SOLUTION KEY: CHI-SQUARE LIMITS ON A CONSTANT FAILURE RATE

QUESTION

A set of n SiC MOSFET modules starts a gate-stress test together. A module leaves the test at its first gate failure and is not replaced. The test stops at the r-th failure, where r was fixed beforehand and 1 ≤ r ≤ n. The module lifetimes are modelled as independent exponential variables with one unknown rate λ > 0, so that P(life > x) = e^(−λx) for x ≥ 0.

Let t₁ < t₂ < … < tᵣ be the ordered failure times. The total time on test is the running time summed over all modules:

T = t₁ + t₂ + … + tᵣ + (n − r) tᵣ.

Prove by two methods that 2λT follows the chi-square law with 2r degrees of freedom. Deduce confidence limits on λ and evaluate them for r = 5.

CONVENTIONS

The chi-square law with ν degrees of freedom is the law of the sum of ν squared independent standard normal variables. Its density for y > 0 is

y^(ν/2 − 1) e^(−y/2) / [2^(ν/2) Γ(ν/2)].

The quantile q(p) is defined for ν = 2r by P(χ² ≤ q(p)) = p. The confidence level is 1 − α, with 0 < α < 1.

FIRST DERIVATION: WAITING TIMES BETWEEN FAILURES

Step 1. Lifetimes restart at each failure.
Put t₀ = 0. Just after failure number j − 1, m = n − j + 1 modules are still running. Fix the history, that is, which modules have failed and when. About the survivors this history says that each life exceeds u = tⱼ₋₁. For each survivor

P(life > u + x | life > u) = e^(−λ(u + x)) / e^(−λu) = e^(−λx).

The remaining lives are therefore independent exponentials with rate λ, whatever the history was.

Step 2. Scale the waiting time.
The next failure occurs at the smallest of these m remaining lives, so

P(tⱼ − tⱼ₋₁ > x | history) = (e^(−λx))^m = e^(−mλx).

Define the scaled spacing Dⱼ = (n − j + 1)(tⱼ − tⱼ₋₁). Setting x = d/m gives

P(Dⱼ > d | history) = e^(−λd).

This conditional law does not depend on the history, which contains D₁, …, Dⱼ₋₁. Applying the statement for j = 1, …, r shows that D₁, …, Dᵣ are independent exponentials with rate λ.

Step 3. Add the spacings.
During the interval from tⱼ₋₁ to tⱼ, n − j + 1 modules are running, so Dⱼ is the test time accumulated in that interval. Hence

T = D₁ + D₂ + … + Dᵣ.

In algebra, each tⱼ with j < r has the coefficient (n − j + 1) − (n − j) = 1, and tᵣ has the coefficient n − r + 1. These are the coefficients in the definition of T.

Step 4. Find the density of the sum.
Let gₘ be the density of D₁ + … + Dₘ. The claim is

gₘ(t) = λ^m t^(m−1) e^(−λt) / (m − 1)!, t > 0.

For m = 1 this is the exponential density. If it holds for m, convolution with one further exponential gives

gₘ₊₁(t) = ∫₀ᵗ gₘ(u) λ e^(−λ(t−u)) du
= λ^(m+1) e^(−λt) / (m − 1)! × ∫₀ᵗ u^(m−1) du
= λ^(m+1) t^m e^(−λt) / m!.

The claim follows by induction, and T has the density gᵣ.

Step 5. Change the variable.
Let Y = 2λT. Then t = y/(2λ) and dt/dy = 1/(2λ), so the density of Y is

gᵣ(y/(2λ)) / (2λ) = y^(r−1) e^(−y/2) / [2^r (r − 1)!].

Since (r − 1)! = Γ(r), this is the chi-square density with ν = 2r. The first proof is complete.

SECOND DERIVATION: JOINT DENSITY AND LAPLACE TRANSFORM

Step 1. Write the joint density.
The modules that fail first, second, …, r-th can be assigned in C = n!/(n − r)! ways. For one assignment, the failed modules contribute the factors λe^(−λt₁), …, λe^(−λtᵣ). Each of the n − r survivors contributes e^(−λtᵣ). The assignments are mutually exclusive, so for 0 < t₁ < … < tᵣ

f(t₁, …, tᵣ; λ) = C λ^r e^(−λT).

Step 2. Use the normalisation at another rate.
The density integrates to one for every positive rate μ:

C μ^r ∫ e^(−μT) dt₁ … dtᵣ = 1,

where the integral covers 0 < t₁ < … < tᵣ. For θ ≥ 0, the Laplace transform of 2λT is

E[e^(−2θλT)] = C λ^r ∫ e^(−(1 + 2θ)λT) dt₁ … dtᵣ.

The integral is the one above with μ = (1 + 2θ)λ, and its value is 1/(C μ^r). Therefore

E[e^(−2θλT)] = (λ/μ)^r = (1 + 2θ)^(−r).

Step 3. Compare with squared normal variables.
For one standard normal variable Z,

E[e^(−θZ²)] = (2π)^(−1/2) ∫ e^(−(1 + 2θ)z²/2) dz = (1 + 2θ)^(−1/2),

with z running from −∞ to ∞. Independence turns the transform of a sum into a product. The sum of 2r such squares has the transform

[(1 + 2θ)^(−1/2)]^(2r) = (1 + 2θ)^(−r).

The two transforms agree for all θ ≥ 0. By the uniqueness theorem for Laplace transforms of probability laws on [0, ∞), 2λT has the chi-square law with 2r degrees of freedom. The second proof is complete.

CONFIDENCE LIMITS

From the law just proved,

P[q(α/2) ≤ 2λT ≤ q(1 − α/2)] = 1 − α.

Division by the positive quantity 2T gives the two-sided limits

q(α/2)/(2T) ≤ λ ≤ q(1 − α/2)/(2T).

Their coverage probability equals 1 − α for every λ > 0 and every n ≥ r; in this sense the limits are exact. The same argument with one tail gives the upper limit λ ≤ q(1 − α)/(2T), also with coverage 1 − α.

The quantiles follow from the tail formula

P(χ² > q) = e^(−q/2) Σ (q/2)^k / k!, k = 0, …, r − 1.

To verify it, put x = q/2. On differentiating e^(−x) Σ x^k/k!, neighbouring terms cancel and −e^(−x) x^(r−1)/(r − 1)! remains. Multiplication by dx/dq = 1/2 gives minus the chi-square density. The formula also tends to zero as q → ∞, as a tail probability must.

EVALUATION FOR FIVE GATE FAILURES

The exercise specifies n = 20 modules, r = 5 and α = 0.1. Its constructed failure times are 410, 930, 1720, 2260 and 3150 s. The scaled spacings are

D₁ = 8200 s
D₂ = 9880 s
D₃ = 1.422 × 10⁴ s
D₄ = 9180 s
D₅ = 1.424 × 10⁴ s

Their sum is T = 5.572 × 10⁴ s, in agreement with the definition of T.

For 2r = 10 degrees of freedom, the tail formula gives q(α/2) = 3.940 and q(1 − α/2) = 18.31. The two-sided limits at confidence level 0.90 are

lower limit: 3.54 × 10⁻⁵ s⁻¹
upper limit: 1.64 × 10⁻⁴ s⁻¹

The ratio of upper to lower limit is q(1 − α/2)/q(α/2) = 4.65. It depends on r and α, and not on n or T.

For a one-sided statement at the same level, q(1 − α) = 15.99 and the upper limit is 1.43 × 10⁻⁴ s⁻¹. Since the mean life is 1/λ, the corresponding lower limit on the mean life is 2T/q(1 − α) = 6970 s. These limits concern the rate of the exponential model under the stress of the test.

The two-sided limits move apart as α decreases, the upper one shifting further than the lower, while the one-sided upper limit stays below the two-sided upper limit. The curves show the limits on λ against α, with r = 5 and T = 5.572 × 10⁴ s held fixed, and the vertical line marks α = 0.1.

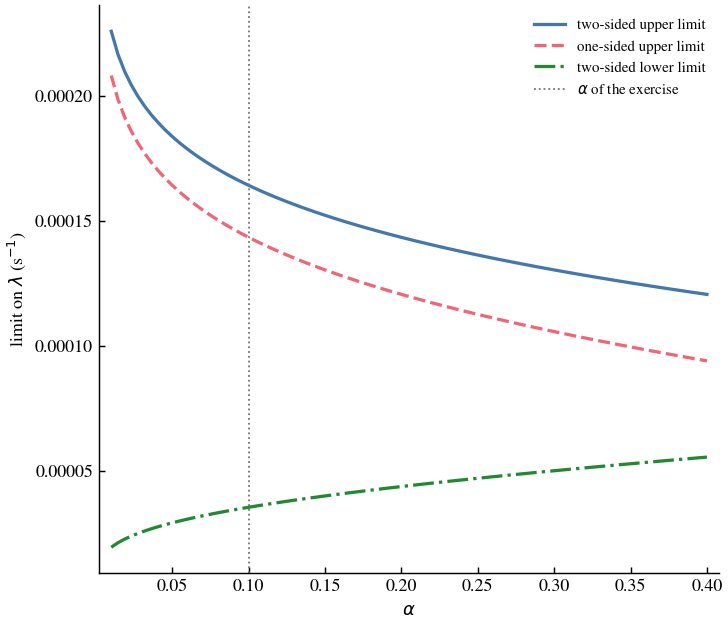

WHAT EACH ROUTE ASSUMES

Both routes assume independent lifetimes, a common constant rate λ from the start of the test, recorded failure times, no replacement, and a stop at an r fixed beforehand. Survivors stay on test until that stop.

The first route uses the constant rate through the restart property: after each failure, the remaining lives have the original exponential law. It uses independence to multiply the survival probabilities and to separate successive spacings. It then needs the convolution rule and the chi-square density. It does not need the joint density of the failure times or a transform theorem.

The second route uses the constant rate through the form of the joint density, in which the failure times enter the exponent through T alone. It uses independence to multiply the module factors. It then needs the normalisation of this density at every positive rate and the uniqueness theorem for Laplace transforms. It does not need the restart property, the independence of the spacings or the density of T.